# Conformality of a deep round via at low sticking

## Statement

A round via of depth $L$ and diameter $d$ is open at the mouth and closed at the floor. Its aspect ratio is $A=L/d$. A precursor molecule that strikes the wall reacts with probability $s\ll1$ and is otherwise re-emitted diffusely. In Knudsen flow, with the loss at the floor neglected, the film thickness $h$ on the side wall obeys

$$\frac{h_{\text{bottom}}}{h_{\text{top}}}=\frac{1}{\cosh\varphi},\qquad \varphi=A\sqrt{3s}.$$

"Top" is the wall just inside the mouth, and "bottom" is the wall at the foot of the via.

The setting is a model contact lined with tungsten by

$$\mathrm{WF_6+3\,H_2\rightarrow W+6\,HF}.$$

It has $A$ = 10 and an assumed sticking probability of WF₆ of $s$ = 0.001. Then $\varphi$ = 0.548, and the bottom-to-top ratio is **0.867**.

If radius and diameter are mixed in the wall-loss term, the same contact appears to have a ratio of 0.929. That value is wrong. The sections below show the faulty attempt, the symptom, the repair and the size of the error.

## Premises and conventions

- **Flow.** The mean free path in the gas is much longer than $d$, so molecules fly from wall to wall without meeting each other.
- **Re-emission.** Molecules that do not react leave the wall by the cosine law, at the uniform temperature of the via.
- **Reaction.** The probability $s$ is the same at every depth and does not depend on the WF₆ density. Each WF₆ molecule that reacts leaves one W atom.
- **Geometry.** The via is long, $A\gg1$, and the film is thin compared with $d$, so that $d$ stays constant during growth.
- **Steady state.** The density $n(z)$ of WF₆, averaged over the cross-section, does not change with time. The depth $z$ runs from 0 at the mouth to $L$ at the floor, and $n_0=n(0)$.
- **Diffusion description.** The diffusion equation is applied over the whole depth, up to both ends.

The mean thermal speed is $\bar v$. Because $s\ll1$, the gas is close to isotropic, and kinetic theory gives $n\bar v/4$ for the number of molecules that strike unit wall area per unit time. With $\Omega$ the volume per W atom in the film, the growth rate is

$$\frac{dh}{dt}=\Omega\,s\,\frac{\bar v}{4}\,n(z).$$

The factors in front of $n$ are the same at all depths. The thickness ratio is therefore the density ratio $n(L)/n(0)$.

## A wrong attempt

**This attempt is wrong and its answer must not be used.** It contains one faulty line.

1. The Knudsen diffusivity of a long round tube is $D=d\bar v/3$.

2. The wall takes up $s\bar v n/4$ molecules per unit area and time.

3. A round tube has a wall area per unit volume of 2 divided by its width, so the loss per unit volume is
$$\frac{2}{d}\,\frac{s\bar v}{4}\,n=\frac{s\bar v}{2d}\,n.$$

4. In the steady state, diffusion supplies this loss:
$$\frac{d\bar v}{3}\,n''=\frac{s\bar v}{2d}\,n\quad\Rightarrow\quad n''=k_{\text w}^2\,n,\qquad k_{\text w}^2=\frac{3s}{2d^2}.$$

5. With $n'(L)=0$ at the floor,
$$\frac{n(z)}{n_0}=\frac{\cosh[k_{\text w}(L-z)]}{\cosh(k_{\text w}L)},\qquad \frac{n(L)}{n_0}=\frac{1}{\cosh\!\left(A\sqrt{3s/2}\right)}.$$

For the model contact this gives the wrong ratio 0.929.

## The symptom

**The wrong solution deposits twice as many molecules as enter the via.** In the steady state, with no loss at the floor, the two numbers must be equal.

The number that enters through the mouth per unit time follows from Fick's law, with the cross-section $\pi d^2/4$:

$$I_{\text{in}}=-\frac{\pi d^2}{4}\,D\,n'(0)=\frac{\pi d^3\bar v}{12}\,k_{\text w}n_0\tanh(k_{\text w}L).$$

The number taken up by the wall follows from the strike rate, with the perimeter $\pi d$:

$$I_{\text{wall}}=\pi d\,\frac{s\bar v}{4}\int_0^L n\,dz=\frac{\pi d\,s\bar v}{4}\,\frac{n_0\tanh(k_{\text w}L)}{k_{\text w}}.$$

Their quotient is

$$\frac{I_{\text{wall}}}{I_{\text{in}}}=\frac{3s}{d^2k_{\text w}^2}=2.$$

In the model contact, and in units of $d^2\bar v n_0$, the inflow is 0.00374 and the uptake is 0.00748. Half of the deposited tungsten has no source.

The quotient also shows what the repair must achieve. It equals 1 if the squared decay constant is $3s/d^2$, twice the value in the attempt.

## The faulty line

**The fault is in step 3: the wall area per unit volume is $4/d$, not $2/d$.**

For a slice of thickness $dz$, the wall area is $\pi d\,dz$ and the volume is $(\pi d^2/4)\,dz$. Hence

$$\frac{\text{wall area}}{\text{volume}}=\frac{\pi d}{\pi d^2/4}=\frac4d=\frac2r,\qquad r=\frac d2.$$

The number 2 belongs to the radius. Step 3 keeps that number but puts the diameter below it. The diffusivity in step 1 is written correctly in terms of the diameter, so the halved loss is not compensated elsewhere.

## The mended derivation

### Diffusivity

**Diffuse re-emission in a long round tube gives $D=d\bar v/3$.**

Let $Z$ be the axial distance between two successive wall strikes. Describe the direction of flight by its angle $\chi$ to the tube axis and by the angle $\psi$ between its projection on the cross-section and the inward normal. The components of the unit vector of flight are

$$u_{\text{axial}}=\cos\chi,\qquad u_{\text{normal}}=\sin\chi\cos\psi,\qquad u_{\text{tangential}}=\sin\chi\sin\psi.$$

Projected on the cross-section, the flight is a chord of a circle, of length $d\cos\psi$. The axial distance is this chord divided by $\tan\chi$:

$$Z=d\,\cos\psi\,\frac{\cos\chi}{\sin\chi}.$$

The cosine law gives a direction the weight $u_{\text{normal}}/\pi$ per unit solid angle, and the element of solid angle is $\sin\chi\,d\chi\,d\psi$. Therefore

$$\langle Z^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_0^\pi\cos^2\chi\,d\chi=\frac{d^2}{\pi}\cdot\frac43\cdot\frac\pi2=\frac{2d^2}{3}.$$

The mean $\langle Z\rangle$ is zero by symmetry. Successive flights are independent, because re-emission keeps no memory of the incoming direction.

The strike rate per molecule is the strike rate per unit area times the wall area per unit volume, divided by the density:

$$\nu=\frac{1}{n}\,\frac{n\bar v}{4}\,\frac4d=\frac{\bar v}{d}.$$

A random walk with independent steps of zero mean has $D=\nu\langle Z^2\rangle/2$, so

$$D=\frac12\,\frac{\bar v}{d}\,\frac{2d^2}{3}=\frac{d\bar v}{3}.$$

### Balance in a slice

**The density obeys $n''=3s\,n/d^2$.**

The net diffusive inflow into a slice is $D(\pi d^2/4)\,n''\,dz$. The wall of the slice takes up $\pi d\,(s\bar v/4)\,n\,dz$. Equating the two gives

$$\frac{d\bar v}{3}\,\frac{\pi d^2}{4}\,n''=\pi d\,\frac{s\bar v}{4}\,n .$$

Division by $\pi d^3\bar v/12$ leaves

$$n''=k^2n,\qquad k=\frac{\sqrt{3s}}{d}.$$

The speed $\bar v$ has cancelled. The temperature and the molecular mass therefore affect the ratio only if they change $s$.

### Solution

**The density falls from mouth to floor as a hyperbolic cosine.**

With no loss at the floor, the diffusive flux there vanishes and $n'(L)=0$. Together with $n(0)=n_0$ this fixes

$$\frac{n(z)}{n_0}=\frac{\cosh[k(L-z)]}{\cosh(kL)}.$$

At $z=L$ the numerator is 1, and $kL=A\sqrt{3s}=\varphi$. Since thickness is proportional to density,

$$\frac{h_{\text{bottom}}}{h_{\text{top}}}=\frac{1}{\cosh\!\left(A\sqrt{3s}\right)}.$$

The quotient of uptake and inflow is now $3s/(d^2k^2)=1$, and the symptom is gone.

### The same balance in terms of the radius

**A derivation written wholly in the radius gives the same ratio.**

With $d=2r$, the diffusivity is $D=2r\bar v/3$ and the wall area per unit volume is $2/r$. Then

$$k^2=\frac{(2/r)(s\bar v/4)}{2r\bar v/3}=\frac{3s}{4r^2},\qquad kL=\frac{L}{2r}\sqrt{3s}=A\sqrt{3s}.$$

Either length may be used, provided that diffusivity, wall area and aspect ratio are all converted.

### A check that needs no perimeter

**Counting wall strikes gives the same decay constant without the wall area per unit volume.**

Let $J(z)$ be the strike rate per unit wall area. Away from the ends, the molecules that strike at $z$ were re-emitted one flight earlier at $z-Z$, and a fraction $1-s$ of the strikes there led to re-emission. Hence

$$J(z)=(1-s)\,\langle J(z-Z)\rangle.$$

Since $kd=\sqrt{3s}\ll1$, the strike rate changes little over one diameter. Expansion to second order in $Z$, with $\langle Z\rangle=0$, gives

$$sJ=(1-s)\,\frac{\langle Z^2\rangle}{2}\,J''=(1-s)\,\frac{d^2}{3}\,J''.$$

To leading order in $s$ this is $J''=3sJ/d^2$, in agreement with the slice balance. The attempt's value $3s/(2d^2)$ fails this check.

## The neglected floor

**In the model contact, loss at the floor changes the ratio by less than a fifth of the error caused by the slip.**

If the floor has the same sticking probability, its uptake equals the diffusive flux that arrives:

$$-D\,n'(L)=\frac{s\bar v}{4}\,n(L)\quad\Rightarrow\quad n'(L)=-\frac{3s}{4d}\,n(L).$$

The solution of $n''=k^2n$ with this condition is

$$\frac{n(z)}{n(L)}=\cosh[k(L-z)]+\frac{\sqrt{3s}}{4}\sinh[k(L-z)],$$

because the coefficient of the second term is $3s/(4dk)=\sqrt{3s}/4$. The ratio becomes

$$\frac{n(L)}{n_0}=\frac{1}{\cosh\varphi+\tfrac14\sqrt{3s}\,\sinh\varphi}.$$

For the model contact this is 0.861, against 0.867 without floor loss. The floor lowers the ratio by 0.0059, whereas the slip raises it by 0.063.

## Size of the error

**The slip makes the contact look more conformal than it is.** It replaces $\varphi$ by $\varphi/\sqrt2$. In the model contact the consequences are:

| Quantity | Correct | With the slip |
|---|---|---|
| Argument of the hyperbolic cosine | 0.548 | 0.387 |
| Bottom-to-top ratio | 0.867 | 0.929 |
| Shortfall at the bottom, 1 − ratio | 0.133 | 0.0706 |

The ratio is too high by 7.2 %. The shortfall is understated by a factor of 1.89. For small $\varphi$ this factor tends to 2, because

$$1-\frac1{\cosh\varphi}=\frac{\varphi^2}{2}+\dots,\qquad 1-\frac{1}{\cosh(\varphi/\sqrt2)}=\frac{\varphi^2}{4}+\dots$$

### Growth with aspect ratio

The overestimate of the ratio is the factor

$$Q(\varphi)=\frac{\cosh\varphi}{\cosh(\varphi/\sqrt2)},\qquad \frac{d\ln Q}{d\varphi}=\tanh\varphi-\frac{1}{\sqrt2}\tanh\frac{\varphi}{\sqrt2}>0 .$$

The derivative is positive because $\tanh$ increases with its argument. At fixed $s$, the overestimate therefore grows with every increase in aspect ratio. For large $\varphi$ it approaches $\exp[(1-1/\sqrt2)\varphi]$. At the assumed sticking probability of the model contact:

| $A$ | Correct ratio | Ratio with the slip | $Q$ |
|---|---|---|---|
| 5 | 0.964 | 0.982 | 1.02 |
| 10 | 0.867 | 0.929 | 1.07 |
| 20 | 0.602 | 0.760 | 1.26 |
| 40 | 0.221 | 0.406 | 1.84 |

### Effect on a design limit

Let a specification require a bottom-to-top ratio of at least $c$. The largest permitted aspect ratio follows from the statement:

$$A_{\max}=\frac{\operatorname{arcosh}(1/c)}{\sqrt{3s}}.$$

For $c$ = 0.9 this gives $A_{\max}$ = 8.53. With the slip, the limit is larger by the factor $\sqrt2$ and comes out as 12.1. The model contact, with $A$ = 10, lies between the two values: the faulty formula accepts it, and the correct one rejects it.

The correct bottom-to-top ratio lies below the ratio with the slip at every aspect ratio plotted, and the gap widens as $A$ grows. Both curves are drawn for $s$ = 0.001, with the floor loss neglected. They cross the required ratio $c$ = 0.9 on opposite sides of the model contact.

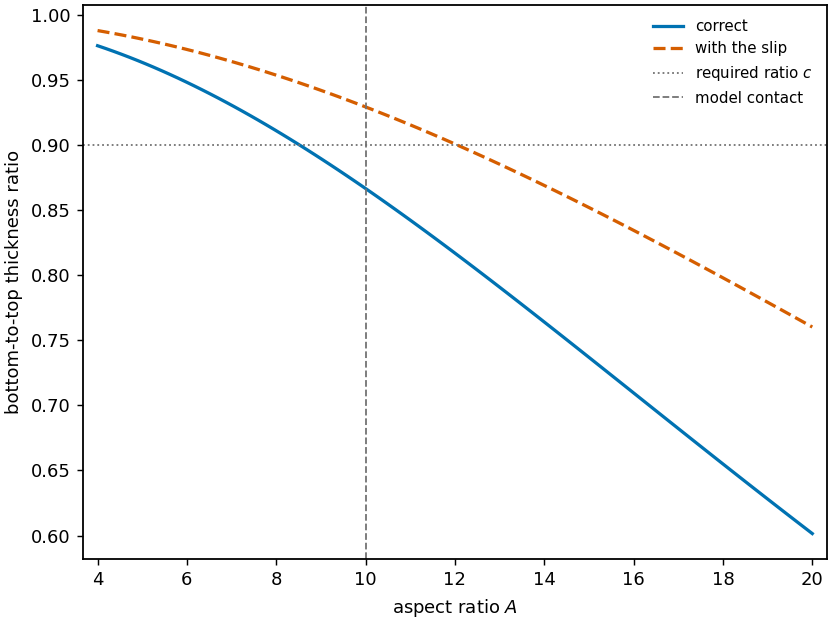

### Effect on an inferred sticking probability

If $s$ is inferred from a thickness ratio $c$ in a via of known $A$, the correct formula gives

$$s=\frac{[\operatorname{arcosh}(1/c)]^2}{3A^2}.$$

The slip replaces $3s$ by $3s/2$ and so returns twice this value. A sticking probability inferred with the slip and then inserted into the correct formula makes the predicted ratio too low, since $\varphi$ is then too large by $\sqrt2$.